\section{Small representations inside the zone and for symmorphic groups}

\subsection{Premises and conventions}

A space group $G$ consists of operations $g=\{R|\mathbf v\}$ that act on points as $g\mathbf r=R\mathbf r+\mathbf v$, with $R$ real and orthogonal. Applying two of them in succession gives
\begin{equation}\label{eq:prod}
\{R_1|\mathbf v_1\}\{R_2|\mathbf v_2\}=\{R_1R_2|\mathbf v_1+R_1\mathbf v_2\}.
\end{equation}
The pure translations $\{E|\mathbf t\}$ form a Bravais lattice, whose reciprocal lattice vectors $\mathbf K$ satisfy $e^{i\mathbf K\cdot\mathbf t}=1$. The rotational parts $R$ form a finite point group that maps both lattices onto themselves. Two operations with the same $R$ differ by a lattice translation, so $\mathbf v=\boldsymbol\tau_R+\mathbf t$, with one fractional translation $\boldsymbol\tau_R$ chosen for each $R$. The group is \emph{symmorphic} if there is an origin for which all $\boldsymbol\tau_R$ can be taken as zero; for a symmorphic group we use that origin.

Functions transform actively, $(g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$. A Bloch function $\psi=e^{i\mathbf k\cdot\mathbf r}\phi(\mathbf r)$, with $\phi$ lattice periodic, therefore obeys $\{E|\mathbf t\}\psi=e^{-i\mathbf k\cdot\mathbf t}\psi$. Since $\{E|\mathbf t\}g=g\{E|R^{-1}\mathbf t\}$, the function $g\psi$ has the wave vector $R\mathbf k$. The operations for which $R\mathbf k-\mathbf k$ is a reciprocal lattice vector form the \emph{little group} $G_{\mathbf k}$, and their rotational parts form the \emph{little co-group} $P_{\mathbf k}$.

A \emph{small representation} is a finite-dimensional unitary representation $D$ of $G_{\mathbf k}$ with
\begin{equation}\label{eq:small}
D(\{E|\mathbf t\})=e^{-i\mathbf k\cdot\mathbf t}\,\mathbf 1 .
\end{equation}
If a Hamiltonian commutes with $G$, its eigenfunctions of given energy and wave vector $\mathbf k$ are mapped into one another by $G_{\mathbf k}$ and so carry such a representation. We seek all irreducible ones.

\subsection{Removing the translations}

Let $D$ be a small representation, and define for each $\{R|\mathbf v\}$ in $G_{\mathbf k}$
\begin{equation}\label{eq:U}
U(R)=e^{i\mathbf k\cdot\mathbf v}D(\{R|\mathbf v\}).
\end{equation}
Any other operation with the same $R$ is $\{R|\mathbf v+\mathbf t\}=\{E|\mathbf t\}\{R|\mathbf v\}$. For it the exponential gains a factor $e^{i\mathbf k\cdot\mathbf t}$ and, by \eqref{eq:small}, the matrix $D$ gains $e^{-i\mathbf k\cdot\mathbf t}$. The two cancel, so $U$ is a function on the finite group $P_{\mathbf k}$.

Its multiplication law follows from \eqref{eq:prod}:
\begin{equation}
\begin{aligned}
U(R_1)U(R_2)&=e^{i\mathbf k\cdot(\mathbf v_1+\mathbf v_2)}D(\{R_1R_2|\mathbf v_1+R_1\mathbf v_2\})\\
&=e^{i\mathbf k\cdot(\mathbf v_2-R_1\mathbf v_2)}\,U(R_1R_2).
\end{aligned}
\end{equation}
Orthogonality gives $\mathbf k\cdot R_1\mathbf v_2=(R_1^{-1}\mathbf k)\cdot\mathbf v_2$, and hence
\begin{equation}\label{eq:factor}
\begin{aligned}
U(R_1)U(R_2)&=\mu(R_1,R_2)\,U(R_1R_2),\\
\mu(R_1,R_2)&=\exp\!\left[-i(R_1^{-1}\mathbf k-\mathbf k)\cdot\boldsymbol\tau_{R_2}\right].
\end{aligned}
\end{equation}
Here $\mathbf v_2$ has been replaced by $\boldsymbol\tau_{R_2}$, which is allowed because $R_1^{-1}\mathbf k-\mathbf k$ is a reciprocal lattice vector. Matrices obeying \eqref{eq:factor} form a projective representation of $P_{\mathbf k}$ with factor system $\mu$.

Conversely, let unitary matrices $U(R)$ obey \eqref{eq:factor}, and define $D$ by \eqref{eq:U}. The same calculation read backwards gives $D(g_1)D(g_2)=D(g_1g_2)$. Since $\mu(E,E)=1$, we have $U(E)=\mathbf 1$, and \eqref{eq:small} holds. The correspondence between $D$ and $U$ is thus one to one.

The matrices $D(g)$ and $U(R)$ differ by a nonzero scalar, so they have the same invariant subspaces, and $D$ is irreducible if and only if $U$ is. The scalar is the same for all small representations at $\mathbf k$. A change of basis that turns $D$ into $D'$ therefore turns $U$ into $U'$, and conversely, so the correspondence also preserves equivalence.

\subsection{Two cases with trivial factor system}

The exponent in \eqref{eq:factor} is a scalar product of two vectors, and it vanishes when either does. Thus $\mu=1$ under each of the following conditions:
\begin{itemize}
\item[(a)] $R\mathbf k=\mathbf k$ for all $R$ in $P_{\mathbf k}$, with no reciprocal lattice vector added;
\item[(b)] $\boldsymbol\tau_R=0$ for all $R$ in $P_{\mathbf k}$.
\end{itemize}
Then $U$ is an ordinary representation, and we have the result: \emph{under (a) or (b), every irreducible small representation has the form}
\begin{equation}\label{eq:main}
D_\alpha(\{R|\mathbf v\})=e^{-i\mathbf k\cdot\mathbf v}\,U_\alpha(R),
\end{equation}
\emph{where $U_\alpha$ is an ordinary irreducible representation of $P_{\mathbf k}$, and inequivalent $U_\alpha$ give inequivalent $D_\alpha$.} By the theorems on finite groups, there are as many $D_\alpha$ as $P_{\mathbf k}$ has classes, and their squared dimensions add up to the order $|P_{\mathbf k}|$.

Condition (b) holds at every $\mathbf k$ of a symmorphic group. Condition (a) holds at every interior point of the first Brillouin zone of any space group. Indeed, the interior is defined by
\begin{equation}
|\mathbf k|<|\mathbf k+\mathbf K|\quad\text{for all }\mathbf K\neq0 .
\end{equation}
If $R\mathbf k=\mathbf k+\mathbf K$, then $|\mathbf k+\mathbf K|=|R\mathbf k|=|\mathbf k|$, which forces $\mathbf K=0$.

Under (a) the label $\alpha$ is independent of the origin. Moving the origin to $\mathbf r_0$ replaces $\mathbf v$ by $\mathbf v+R\mathbf r_0-\mathbf r_0$, and $\mathbf k\cdot(R\mathbf r_0-\mathbf r_0)=(R^{-1}\mathbf k-\mathbf k)\cdot\mathbf r_0=0$, so the phase in \eqref{eq:main} is unchanged.

The conditions cannot simply be dropped. Take the group generated by a primitive lattice with period $c$ along $z$, the screw $\{C_2|\tfrac12c\hat{\mathbf z}\}$ and the inversion $\{I|0\}$, at $\mathbf k=(\pi/c)\hat{\mathbf z}$. Equation \eqref{eq:factor} gives $\mu(I,C_2)=-1$ and $\mu(C_2,I)=1$. The matrices $U(I)$ and $U(C_2)$ then anticommute although $I$ and $C_2$ commute, so $U$ is not an ordinary representation.

For spin $\tfrac12$, each $R$ is accompanied by one of two opposite $SU(2)$ matrices. Their sign affects neither $R\mathbf k$ nor $R\mathbf v$, so every step above holds with $P_{\mathbf k}$ replaced by its double group. The $U_\alpha$ for spinors are those that represent the rotation by $2\pi$ by $-\mathbf 1$. In what follows we take single-valued representations.

\subsection{Compatibility relations}

Let (a) or (b) hold at $\mathbf k_0$, and consider the line $\mathbf k=\mathbf k_0+\lambda\mathbf q$. Because the point group is finite and the reciprocal lattice discrete, for small enough $\lambda>0$ the little co-group is the subgroup $P_L$ of those $R$ in $P_{\mathbf k_0}$ with $R\mathbf q=\mathbf q$. For these, $\mathbf K=R\mathbf k-\mathbf k$ is independent of $\lambda$. Whichever condition holds at $\mathbf k_0$ therefore holds on the line.

Consider an isolated level at $\mathbf k_0$ that carries $D_\alpha$. Assume that the projector $\Pi(\lambda)$ onto the periodic parts $\phi$ of the states emerging from it is continuous in $\lambda$. An operation of the line acts as
\begin{equation}
(g\psi)(\mathbf r)=e^{-i\mathbf k\cdot\mathbf v}\,e^{i\mathbf k\cdot\mathbf r}
\left[e^{i\mathbf K\cdot(\mathbf r-\mathbf v)}\phi(g^{-1}\mathbf r)\right].
\end{equation}
Thus $U(R)$ acts on $\phi$ through the bracket, an operation independent of $\lambda$. The character of the emerging states is the trace of this operation times $\Pi(\lambda)$ and is continuous. So are the multiplicities calculated from it; being integers, they keep their values at $\lambda=0$. With $\chi$ denoting the characters of the $U$, character orthogonality gives the number of times that the representation $\beta$ of the line occurs:
\begin{equation}\label{eq:compat}
n_\beta=\frac1{|P_L|}\sum_{R\in P_L}\chi_\beta(R)^*\chi_\alpha(R).
\end{equation}
The fractional translations have dropped out, leaving a restriction from one point group to another.

For example, in a crystal with point group $O_h$, let $\Gamma_{25'}$ be the zone-centre representation spanned by $yz$, $zx$ and $xy$. Along a cube axis $z$, the cubic $\Delta$ line, $P_L=C_{4v}$. Its classes are $E$, $C_2$, $2C_4$, the two mirrors of type $x\to-x$, and the two of type $x\leftrightarrow y$. On them the three functions have the character $(3,-1,-1,-1,1)$. The representation $\Delta_{2'}$ has $(1,1,-1,-1,1)$ and $\Delta_5$ has $(2,-2,0,0,0)$. Equation \eqref{eq:compat} gives $(3-1+2+2+2)/8=1$ and $(6+2)/8=1$, which exhausts the three dimensions:
\begin{equation}
\Gamma_{25'}\to\Delta_{2'}\oplus\Delta_5\qquad(O_h\to C_{4v}).
\end{equation}

\subsection{The $\Delta$ line of wurtzite}

The wurtzite structure has space group $P6_3mc$ and point group $C_{6v}$. Its lattice has two basal vectors of length $a$ at an angle $2\pi/3$, and the vector $c\hat{\mathbf z}$. In this basis the cations lie at $(\tfrac13,\tfrac23,0)$ and $(\tfrac23,\tfrac13,\tfrac12)$, each with an anion directly above it at a common distance less than $c/2$. The classes $E$, $2C_3$ and $3\sigma_v$ (mirrors containing the atomic columns) preserve each sublattice and have $\boldsymbol\tau=0$. The classes $C_2$, $2C_6$ and $3\sigma_d$ exchange the two kinds of column and need $\boldsymbol\tau=\tfrac12c\hat{\mathbf z}$.

The hexagonal $\Delta$ line is $\mathbf k=k\hat{\mathbf z}$, running from $\Gamma$ at $k=0$ to $A$ at $k=\pi/c$. Every element of $C_{6v}$ fixes $\hat{\mathbf z}$, so (a) holds on the whole line, including the boundary point $A$. With $\eta=e^{-ikc/2}$, equation \eqref{eq:main} turns the character table of $C_{6v}$ into the following characters of the operations $\{R|\boldsymbol\tau_R\}$, which define our hexagonal labels:
\begin{equation}\label{eq:table}
\begin{array}{c|rrrrrr}
 &E&2C_3&3\sigma_v&C_2&2C_6&3\sigma_d\\ \hline
\Delta_1&1&1&1&\eta&\eta&\eta\\
\Delta_2&1&1&-1&\eta&\eta&-\eta\\
\Delta_3&1&1&1&-\eta&-\eta&-\eta\\
\Delta_4&1&1&-1&-\eta&-\eta&\eta\\
\Delta_5&2&-1&0&-2\eta&\eta&0\\
\Delta_6&2&-1&0&2\eta&-\eta&0
\end{array}
\end{equation}
The co-group is the same at both ends as on the line, so \eqref{eq:compat} gives $\Gamma_i\to\Delta_i$ and $A_i\to\Delta_i$, with $\eta=1$ at $\Gamma$ and $\eta=-i$ at $A$.

Reversing the sign of $\eta$ exchanges the rows $1\leftrightarrow3$, $2\leftrightarrow4$ and $5\leftrightarrow6$. At $A$, complex conjugation does just this, while it takes $\mathbf k$ into the equivalent vector $-\mathbf k$. For a real eigenvalue equation the conjugate of a solution is a solution with the same eigenvalue. The inequivalent representations $A_1$ and $A_3$ then occur in degenerate pairs, as do $A_2$ and $A_4$, and $A_5$ and $A_6$.

\subsection{Illustration: transverse vibrations in a model of GaN}

For $\mathbf k$ along $z$, each atomic plane moves rigidly. Let $\mathbf u_j$ be the in-plane displacement of the Ga plane at height $jc/2$, and $\mathbf w_j$ that of the N plane just above it. We assume harmonic springs between adjacent planes and no other forces, with the energy per basal cell
\begin{equation}\label{eq:energy}
V=\tfrac12\sum_j\left(f_1|\mathbf u_j-\mathbf w_j|^2+f_2|\mathbf u_{j+1}-\mathbf w_j|^2\right).
\end{equation}
An operation with $v_z=nc/2$ acts as $(g\mathbf u)_j=\rho(R)\mathbf u_{j-n}$, and likewise on $\mathbf w$. Here $\rho(R)$ is the in-plane $2\times2$ block of $R$, with traces $(2,-1,0,-2,1,0)$ on the six classes. The integer $n$ is even for the first three classes and odd for the others. Consider the patterns
\begin{equation}\label{eq:pattern}
(\mathbf u_j,\mathbf w_j)=s^je^{ikjc/2}\,(X\mathbf e,\,Y\mathbf e),\qquad s=\pm1,
\end{equation}
with amplitudes $X$, $Y$ and an in-plane polarisation $\mathbf e$. The operation replaces $\mathbf e$ by $e^{-iknc/2}s^n\rho(R)\mathbf e$. This is the form \eqref{eq:main} with $U=s^n\rho$, and \eqref{eq:table} identifies $s=+1$ as $\Delta_5$ and $s=-1$ as $\Delta_6$. The eight transverse coordinates of the cell thus carry $2\Delta_5\oplus2\Delta_6$.

With masses $M_1$ (Ga) and $M_2$ (N) and time dependence $e^{-i\omega t}$, Newton's equations for \eqref{eq:energy} and \eqref{eq:pattern} become
\begin{equation}
\begin{aligned}
M_1\omega^2X&=(f_1+f_2)X-(f_1+sf_2e^{-ikc/2})Y,\\
M_2\omega^2Y&=(f_1+f_2)Y-(f_1+sf_2e^{ikc/2})X.
\end{aligned}
\end{equation}
Setting the determinant to zero and writing $\Omega^2=(f_1+f_2)(1/M_1+1/M_2)$ gives
\begin{equation}
\omega^4-\Omega^2\omega^2+\frac{2f_1f_2}{M_1M_2}\left(1-s\cos\frac{kc}{2}\right)=0,
\end{equation}
whose roots, each shared by the two polarisations, are
\begin{equation}\label{eq:omega}
\omega_\pm^2=\frac{\Omega^2}{2}\left[1\pm\sqrt{1-b\left(1-s\cos\frac{kc}{2}\right)}\right],
\qquad b=\frac{8f_1f_2}{M_1M_2\Omega^4}.
\end{equation}

We fix the scale of the springs by the shear modulus $C_{44}$. A shear stress $T$ on the basal plane loads both springs in series with the force $T\sqrt3a^2/2$ per cell. The displacement accumulated over a height $c/2$ is this force times $1/f_1+1/f_2$. Dividing the stress by the resulting strain gives
\begin{equation}
C_{44}=\frac{c}{\sqrt3\,a^2}\,\frac{f_1f_2}{f_1+f_2}.
\end{equation}
We use the compiled value $C_{44}=105$ GPa for wurtzite GaN (Oses 2018) and the masses $M_1=69.72$ amu and $M_2=14.01$ amu. The lengths $a=0.32$ nm and $c=0.52$ nm and the ratio $f_2/f_1=4$ are assumed parameters of the model. Then $f_1=44.8$ N/m, $f_2=179$ N/m and $b=0.178$, and \eqref{eq:omega} gives the model's phonon energies $\hbar\omega$ in meV:
\begin{center}
\begin{tabular}{lccc}
Branch & $\Gamma$ ($k=0$) & $k=\pi/(2c)$ & $A$ ($k=\pi/c$)\\ \hline
$\Delta_5$, lower & 0 & 8.1 & 15.3\\
$\Delta_6$, lower & 22.3 & 20.4 & 15.3\\
$\Delta_6$, upper & 67.2 & 67.8 & 69.1\\
$\Delta_5$, upper & 70.8 & 70.3 & 69.1
\end{tabular}
\end{center}
Each branch is twofold, the dimension of its $U_\alpha$, and keeps its label from $\Gamma$ to $A$. At $A$ the cosine in \eqref{eq:omega} vanishes and $s$ drops out. The four branches meet in two fourfold levels $A_5\oplus A_6$, at 15.3 meV and 69.1 meV, as the conjugate rows of \eqref{eq:table} require.

The pairing of $A_5$ with $A_6$ shows in the dispersion \eqref{eq:omega}, plotted from $\Gamma$ to $A$ for the model of GaN with $f_2/f_1=4$. The twofold branches $\Delta_5$ ($s=+1$) and $\Delta_6$ ($s=-1$) stay apart inside the zone and join in pairs only at its boundary. They arrive there with opposite, nonzero slopes, since by \eqref{eq:omega} each $\Delta_6$ branch is the continuation of a $\Delta_5$ branch beyond $k=\pi/c$, folded back into the zone.

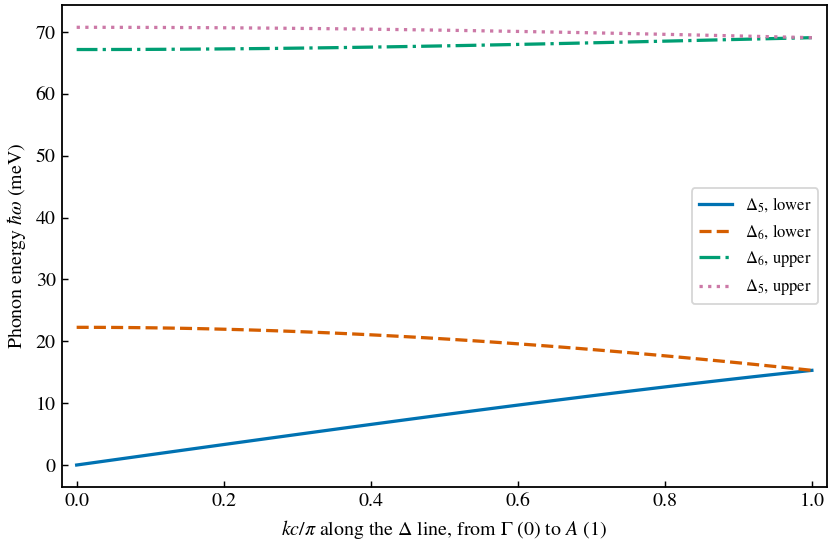

